Dear colleague,

The reaction of OH with CO can be modelled as a passage through a short-lived adduct, HOCO, that either falls apart again or goes on to H + CO₂. From this scheme I derive below one effective rate constant, its two limits, and an apparent activation energy that can be negative although no single step has a negative one.

1. MECHANISM AND PREMISES

Write A for OH, B for CO, I for HOCO and P for the product pair H + CO₂:

A + B ⇌ I   (forward k₁, backward k₋₁)
I → P   (k₂)

Square brackets denote number densities. Then k₁ is a volume per time, while k₋₁ and k₂ are inverse times. The premises are these.

(a) Each step is elementary and follows the law of mass action.
(b) The adducts form one thermalised population, and the three rate constants are positive and depend on temperature alone.
(c) The gas is well mixed, at constant volume and temperature. P does not return to I, and no other reaction takes part.
(d) B is in such excess that [B] may be held constant. No I is present at time t = 0.
(e) The intermediate is lost much faster than A is captured. With the abbreviations

a = k₁[B],   σ = k₋₁ + k₂,   ε = a/σ,

this premise reads ε ≪ 1.

The balances for A, I and P are

d[A]/dt = −a[A] + k₋₁[I]   (1)
d[I]/dt = a[A] − σ[I]   (2)
d[P]/dt = k₂[I]   (3)

2. WHY THE INTERMEDIATE REACHES A STEADY STATE

Equations (1) and (2) are linear with constant coefficients, so I look for solutions [A] = u exp(−λt), [I] = v exp(−λt). Insertion gives

(a − λ)u = k₋₁v,   (σ − λ)v = au.

If u or v vanished, so would the other. For a nonzero solution I may therefore multiply the two equations and cancel uv:

(a − λ)(σ − λ) = ak₋₁.

Since aσ − ak₋₁ = ak₂, this is

p(λ) = λ² − (a + σ)λ + ak₂ = 0.   (4)

Now p(0) = ak₂ is positive, p(a) = −ak₋₁ is negative, and p grows without bound at large λ. Hence there are two positive roots, a slow one λs and a fast one λf, with λs < a < λf.

The sum of the roots is a + σ, so λf = σ + (a − λs). The bracket lies between 0 and a, which gives

σ < λf < σ + a.

The product of the roots is ak₂, so λs = ak₂/λf. The bounds on λf then become bounds on λs:

ak₂/(σ + a) < λs < ak₂/σ.   (5)

Divided by the upper bound, this reads 1/(1 + ε) < λs/(ak₂/σ) < 1. As ε tends to zero, the slow decay constant tends to ak₂/σ.

The initial values [A] = A₀ and [I] = 0 fix the combination of the two solutions:

[A] = A₀[(λf − a)exp(−λs t) + (a − λs)exp(−λf t)]/(λf − λs)
[I] = A₀a[exp(−λs t) − exp(−λf t)]/(λf − λs)   (6)

Once the fast exponential has died out relative to the slow one, the ratio of the two densities is constant:

[I]/[A] = a/(λf − a) = a/(σ − λs).   (7)

The second form uses the sum of the roots. Define

w = k₂/σ = k₂/(k₋₁ + k₂).   (8)

By (5), λs is positive and smaller than wa, which is wεσ. The ratio (7) therefore lies between ε and ε/(1 − wε). It is small when ε is small, and this is the sense in which I is a trace intermediate.

The same bounds show what "steady" means. After the transient, d[I]/dt = −λs[I]. This is not zero, but compared with the loss term σ[I] in (2) it has the relative size λs/σ, which is below wε. Premise (e) thus allows the left side of (2) to be dropped against either term on the right. The transient itself decays at the rate λf − λs, which exceeds σ(1 − wε), so the waiting time is set by the life of an adduct and not by the consumption of A.

3. THE RATE LAW

With d[I]/dt dropped, equation (2) gives

[I] = a[A]/σ = k₁[A][B]/(k₋₁ + k₂).   (9)

The rate r of product formation follows from (3):

r = k₂[I] = k[A][B],   k = k₁k₂/(k₋₁ + k₂).   (10)

The consumption of A has the same rate. Inserting (9) in (1) gives −d[A]/dt = a[A](1 − k₋₁/σ) = a[A]k₂/σ, which is r. You may therefore follow either the loss of OH or the growth of H or CO₂ and obtain the same k after the transient.

The quantity w has a direct meaning. An adduct formed at time zero survives to time t with probability exp(−σt), because it has two first-order exits. The probability that it leaves by the forward exit is the integral of k₂exp(−σt) over all positive times, which is k₂/σ = w. Equation (10) can then be read as

k = k₁w,   (11)

the rate constant for capture times the probability that a capture leads to product.

4. TWO RESISTANCES AND TWO LIMITS

When step 1 by itself is in equilibrium, k₁[A][B] = k₋₁[I]. Its equilibrium constant, in terms of densities, is therefore

K₁ = [I]/([A][B]) = k₁/k₋₁.

Take the reciprocal of k and split the numerator:

1/k = (k₋₁ + k₂)/(k₁k₂) = k₋₁/(k₁k₂) + 1/k₁ = 1/k₁ + 1/(K₁k₂).   (12)

The two terms add like resistances in series. One belongs to capture, the other to conversion of an equilibrated adduct. Since 1 − w = k₋₁/σ, the second factorisation of k is

k = K₁k₂(1 − w).   (13)

Capture limit. If k₂ ≫ k₋₁, then w tends to 1 and k tends to k₁. From (11), k₁/k = 1/w = 1 + k₋₁/k₂, so using k₁ in place of k overestimates it by the fraction k₋₁/k₂.

Pre-equilibrium limit. If k₂ ≪ k₋₁, then w tends to 0 and k tends to K₁k₂. From (13), K₁k₂/k = 1/(1 − w) = 1 + k₂/k₋₁, so using K₁k₂ overestimates k by the fraction k₂/k₋₁.

Equation (9) supplies the reason for the second name. It can be written [I] = (1 − w)K₁[A][B], so the adduct density lies below its equilibrium value by the factor 1 − w, and that factor tends to 1 in this limit.

Between the limits, k is smaller than both k₁ and K₁k₂. It is at least half of the smaller one, because k₁w = K₁k₂(1 − w) pairs the smaller limit with the larger of the two weights, and the larger weight is at least 1/2.

Smallness of ε and smallness of w are separate conditions. The first compares the capture of A with the total loss of I and justifies the steady state. The second compares the two exits of I and selects the pre-equilibrium limit. A steady-state intermediate need not be an equilibrated one.

5. THE APPARENT ACTIVATION ENERGY

Define the activation energy of any rate constant by its logarithmic slope,

E = RT² d ln k/dT,

where the logarithm is taken of the number obtained in a fixed unit. Let E₁, E₋₁ and E₂ belong to the three steps, and Ea to the effective constant k. From (10),

ln k = ln k₁ + ln k₂ − ln σ.

The last term needs the derivative of a sum. Because dk₋₁/dT = k₋₁E₋₁/(RT²), and likewise for k₂,

RT² d ln σ/dT = (k₋₁E₋₁ + k₂E₂)/σ = (1 − w)E₋₁ + wE₂.

Therefore

Ea = E₁ + E₂ − (1 − w)E₋₁ − wE₂ = E₁ + (1 − w)(E₂ − E₋₁).

Writing the first E₁ as wE₁ + (1 − w)E₁ gives the symmetric form

Ea = wE₁ + (1 − w)(E₁ − E₋₁ + E₂).   (14)

This is a weighted mean of the activation energies of the two limits: E₁ for k₁, and E₁ − E₋₁ + E₂ for K₁k₂. The weights are the probabilities that an adduct goes forward or back.

Now to the sign. Put Δ = E₋₁ − E₂, so that

Ea = E₁ − (1 − w)Δ.   (15)

Let E₁ be positive. Then Ea is negative precisely when (1 − w)Δ > E₁. Since 1 − w is less than 1, this requires Δ > E₁, which says that the pre-equilibrium value E₁ − E₋₁ + E₂ is itself negative. Given that, Ea is negative for every w below 1 − E₁/Δ. The pre-equilibrium limit gives the most negative value, but the sign can change well before that limit is reached.

The mechanism behind the sign is visible in (11). Warming raises k₁ when E₁ is positive. When Δ is positive, it also raises the ratio k₋₁/k₂, so w falls. If w falls by a larger factor than k₁ rises, the product k₁w falls. If E₋₁ and E₂ are positive as well, no elementary step has slowed down.

6. THE SHAPE OF THE ARRHENIUS PLOT

For this section I add the premise that E₁, E₋₁ and E₂ are independent of temperature. Each rate constant is then a constant prefactor times exp(−E/(RT)). Call the prefactors A₁, A₋₁ and A₂, and put ρ = A₋₁/A₂ and β = 1/(RT). The ratio of the exits is

k₋₁/k₂ = (1 − w)/w = ρ exp(−Δβ).   (16)

The logarithm of w/(1 − w) thus has the slope Δ in β. Since the differential of that logarithm is dw/[w(1 − w)], we get dw/dβ = w(1 − w)Δ. With (15),

dEa/dβ = w(1 − w)Δ².

The definition of Ea is equivalent to d ln k/dβ = −Ea, so

d² ln k/dβ² = −w(1 − w)Δ².   (17)

For Δ ≠ 0 a plot of ln k against 1/T is therefore concave, and Ea falls as temperature rises.

If 0 < E₁ < Δ, the slope can pass through zero. By (15) this happens at 1 − w = E₁/Δ, where (1 − w)/w = E₁/(Δ − E₁). Equating this to (16) and solving for temperature gives

T* = Δ / {R ln[ρ(Δ − E₁)/E₁]},   (18)

provided the argument of the logarithm exceeds 1. Because Ea falls with temperature, it is positive below T* and negative above, and k has its maximum at T*.

7. ILLUSTRATION: OH + CO IN A HOT EXHAUST TUBE

Take a model gas in a heated tube behind a plasma chamber for stripping photoresist. The temperature is 1000 K, the CO density 10¹⁵ cm⁻³ and the initial OH density 10¹² cm⁻³. Each OH consumes at most one CO under premise (c), so [CO] can fall by at most 0.10 percent, in keeping with premise (d).

The kinetic parameters are assumed values of the model:

capture: A₁ = 10⁻¹² cm³ s⁻¹, E₁ = 4 kJ/mol
return: A₋₁ = 5 × 10¹³ s⁻¹, E₋₁ = 125 kJ/mol
conversion: A₂ = 10¹³ s⁻¹, E₂ = 105 kJ/mol

They give

k₁ = 6.18 × 10⁻¹³ cm³ s⁻¹
k₋₁ = 1.48 × 10⁷ s⁻¹
k₂ = 3.28 × 10⁷ s⁻¹

First the steady state. The capture rate per OH is a = 618 s⁻¹, and ε = 1.30 × 10⁻⁵. An adduct lives for 1/σ = 21.0 ns, whereas OH decays with the time constant 1/(k[CO]) = 2.35 ms. Premise (e) holds.

Next the rate constant. The forward probability is w = 0.689, so

k = k₁w = 4.26 × 10⁻¹³ cm³ s⁻¹,

and the rate at the initial OH density, once the transient is over, is r = 4.26 × 10¹⁴ cm⁻³ s⁻¹. The capture limit k₁ would overestimate k by 45.1 percent. The pre-equilibrium limit K₁k₂ = 1.37 × 10⁻¹² cm³ s⁻¹ would be too large by a factor of 3.22. Neither limit replaces the full expression here.

Finally the temperature dependence. The two limiting activation energies are E₁ = 4 kJ/mol and E₁ − E₋₁ + E₂ = −16.0 kJ/mol. Their weighted mean (14) is

Ea = −2.22 kJ/mol.

It is negative even though more adducts go forward than back. Equation (15) sets the threshold at w = 0.800, and the model's w lies below it.

A warmer tube shows the balance directly. At 1100 K and the same densities, k₁ is larger by 4.47 percent, but w is smaller by 7.06 percent. Their product k is smaller by 2.91 percent.

The maximum of k lies, by (18), at T* = 803 K. At that temperature and the same CO density ε is 2.97 × 10⁻⁴, so the steady-state premise still holds there. In this model, OH decays measured below T* would show a positive apparent activation energy and those above it a negative one, with the same three elementary steps at work throughout.

The maximum of k located by (18) appears when k and the capture constant k₁ are plotted against temperature, with the prefactors and activation energies of the three steps held at the model's values. While k₁ rises throughout, k rises only up to T* = 803 K and then falls. The ratio of the lower curve to the upper one is the forward probability w, whose decrease on warming outweighs the faster capture above T*.

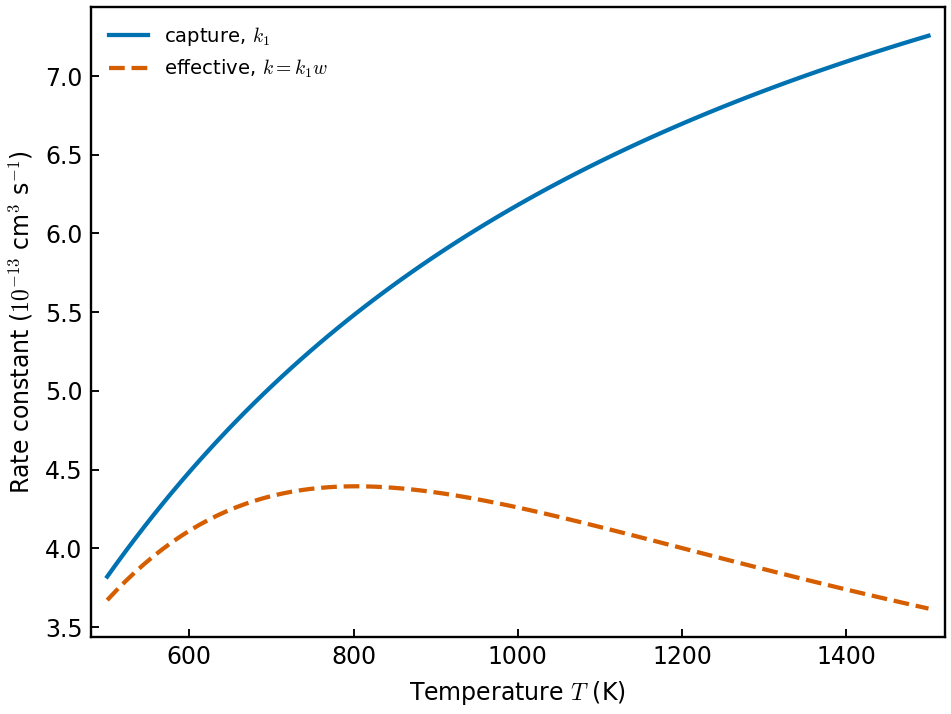

